\section{Loss of alignment precision through an absorbing wafer}

An alignment mark on the far face of a wafer is read by light that crosses the wafer twice. The photons lost on the way raise the error of the measured mark position $x$. We derive this increase for a general photon-counting sensor and then solve a model with two optical modes.

\subsection*{Premises and general statement}

The wafer is a plane-parallel slab of thickness $t$, refractive index $n$ and absorption coefficient $\alpha$, so that power decays as $e^{-\alpha s}$ along a path $s$. Its entrance surface transmits a fraction $T$ of the power at each crossing. The reading is incoherent and single-echo: the sensor counts light that has met the mark once, and neither later echoes nor interference with them enter the model. The reflection from the entrance surface is rejected, and the detectors have unit efficiency and no noise of their own. The reference is the bare mark, with the same diffraction efficiencies and the same incident photon number $N_0$ but no wafer in the path.

Let the wafer leave the relative phases of the detected waves unchanged, and let all of them share one value $\ell$ of the mean of the inward and return path lengths. Two surface crossings and two passages then multiply every detected power by
\begin{equation}
\tau=T^2e^{-2\alpha\ell}.
\label{eq:tau}
\end{equation}

The counts $m_k$ in the detector channels are taken to be independent Poisson variables with means $\mu_k(x)$. Independent removal of photons leaves them Poisson distributed, with means $\tau\mu_k$. The derivative of the log-likelihood with respect to $x$ is $\sum_k(m_k/\mu_k-1)\mu_k'$, and its variance is the Fisher information
\begin{equation}
\mathcal{I}=\sum_k\frac{(\mu_k')^2}{\mu_k}.
\label{eq:fisher}
\end{equation}
By the Cram\'er--Rao inequality, a locally unbiased estimator of $x$ has a standard deviation of at least $\sigma=\mathcal{I}^{-1/2}$, which we call the photon-limited position error. Since $\tau$ is independent of $x$, the replacement $\mu_k\to\tau\mu_k$ gives $\mathcal{I}\to\tau\mathcal{I}$. Relative to the error $\sigma_0$ of the bare mark,
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac{1}{\sqrt{\tau}}=\frac{e^{\alpha\ell}}{T}.
\label{eq:general}
\end{equation}
For paths along the wafer normal, $\ell=t$ and the factor is $e^{\alpha t}/T$.

\subsection*{Two-mode model}

Take a symmetric grating of period $\Lambda$, with $G=2\pi/\Lambda$, lit at normal incidence at a vacuum wavelength $\lambda<\Lambda$. The sensor collects the orders $+1$ and $-1$, each diffracted with power efficiency $\eta$. Inside the wafer they travel at angles $\pm\theta$, with $\sin\theta=\lambda/(n\Lambda)$, so they acquire equal propagation phases and
\begin{equation}
\ell=\frac{t}{2}\left(1+\frac{1}{\cos\theta}\right).
\label{eq:path}
\end{equation}
Displacing the grating by $x$ multiplies its Fourier component $e^{\pm iGu}$, where $u$ is the coordinate along the surface, by $e^{\mp iGx}$. With amplitudes normalised so that their squared moduli are mean photon numbers, and a common phase dropped, the two emerging modes are
\begin{equation}
a_\pm=\sqrt{N/2}\;e^{\mp iGx},\qquad N=2\eta N_0\tau .
\end{equation}
A lossless beam splitter forms $(a_+\mp ia_-)/\sqrt2$, and two counters at its outputs record the means
\begin{equation}
\mu_{1,2}=\frac{N}{2}\left(1\pm\sin 2Gx\right).
\label{eq:counts}
\end{equation}
Their slopes are $\pm NG\cos 2Gx$. Wherever neither mean vanishes, Eq.~\eqref{eq:fisher} gives
\begin{equation}
\mathcal{I}=2NG^2\cos^2 2Gx\left(\frac{1}{1+\sin 2Gx}+\frac{1}{1-\sin 2Gx}\right)=4G^2N,
\end{equation}
and therefore
\begin{equation}
\sigma=\sigma_0\,\frac{e^{\alpha\ell}}{T},\qquad
\sigma_0=\frac{\Lambda}{4\pi\sqrt{2\eta N_0}}.
\label{eq:model}
\end{equation}

The estimator $\hat x=(m_1-m_2)/(2GN)$ attains this bound at $x=0$. Its mean, $\sin(2Gx)/(2G)$, vanishes there with unit slope, and its variance is $(\mu_1+\mu_2)/(2GN)^2=1/(4G^2N)$.

The model thus reproduces Eq.~\eqref{eq:general}. By Eq.~\eqref{eq:path}, its error ratio exceeds the normal-path value $e^{\alpha t}/T$ by the factor $\exp[\alpha t(1/\cos\theta-1)/2]$, which tends to one as $\lambda/\Lambda\to0$.

\subsection*{A coated silicon wafer}

Consider an antireflection-coated silicon wafer with $t=300\,\mu$m, read at $\lambda=1100$~nm. The photon energy, $1.127$~eV, lies above the compiled band gap of $1.12$~eV (Wing 2021), so energy conservation allows band-to-band absorption. We assume the model parameters $\alpha=4\,\mathrm{cm}^{-1}$, $n=3.5$, $T=0.98$, $\Lambda=8\,\mu$m, $\eta=0.1$ and $N_0=5 \times 10^{6}$; the results below belong to this model. They give $\theta=2.25^\circ$ and $\sigma_0=0.637$~nm. The table adds two larger assumed absorption coefficients.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\alpha$ (cm$^{-1}$) & $\alpha t$ & $e^{\alpha t}/T$ & $\sigma/\sigma_0$, two modes & $\sigma$ (nm)\\
\hline
$4$ & $0.12$ & $1.1505$ & $1.1506$ & $0.732$\\
$40$ & $1.20$ & $3.3879$ & $3.3894$ & $2.16$\\
$100$ & $3.00$ & $20.495$ & $20.519$ & $13.1$\\
\hline
\end{tabular}
\end{center}

The oblique return adds at most $0.12$\,\% to the error in these three cases. In the first row $\tau=0.755$, so recovering the precision of the bare mark takes $1.32$ times as many incident photons; in the last row it takes $421$ times as many. Without the coating, the normal-incidence Fresnel transmission for a real index, $T=4n/(n+1)^2=0.691$, would raise $e^{\alpha t}/T$ in the first row to $1.63$. The coating sets the prefactor and leaves the exponent unchanged.

\subsection*{Effect of a background}

The exponent in Eq.~\eqref{eq:general} rests on the premise that no background is counted. If stray light adds a mean count $b$, independent of $x$, to each of the means in Eq.~\eqref{eq:counts}, then at $x=0$
\begin{equation}
\mathcal{I}=\frac{4G^2N^2}{N+2b},\qquad \sigma=\frac{\sqrt{N+2b}}{2GN}.
\end{equation}
Equation~\eqref{eq:model} is recovered for $2b\ll N$. For fixed $b$ and $N\ll2b$, the error scales as $1/\tau=e^{2\alpha\ell}/T^2$, and the exponent is doubled.

The position error $\sigma$ at $x=0$ is plotted against $\alpha$ for the coated wafer with $t=300\,\mu$m and the other parameters as above, without background and with assumed backgrounds of $b=100$ and $b=1 \times 10^{4}$ counts per detector. On the logarithmic scale the background-free error is a straight line of slope $\ell$ that starts just above $\sigma_0$. With a background the curve bends to twice that slope around $N=2b$, which the larger background reaches at weaker absorption.

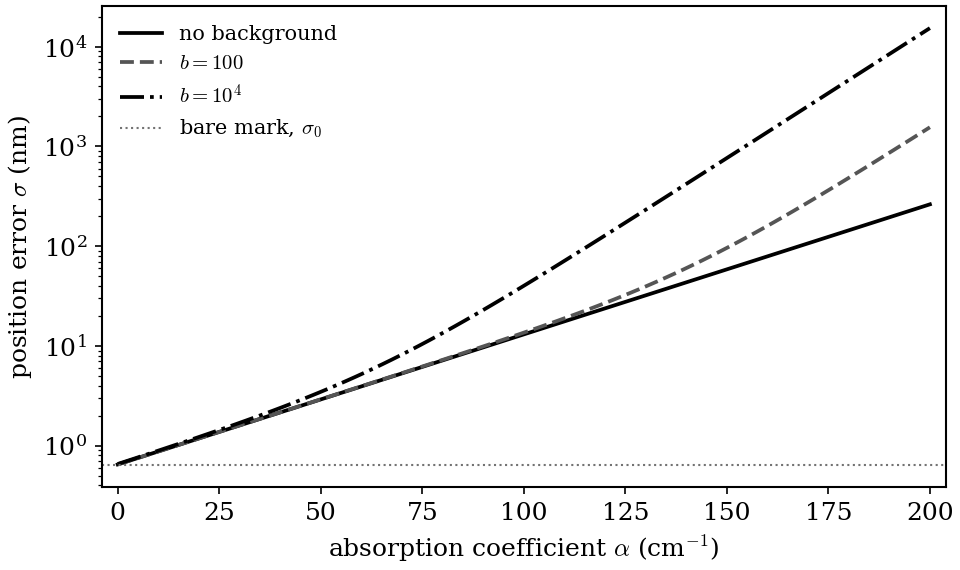

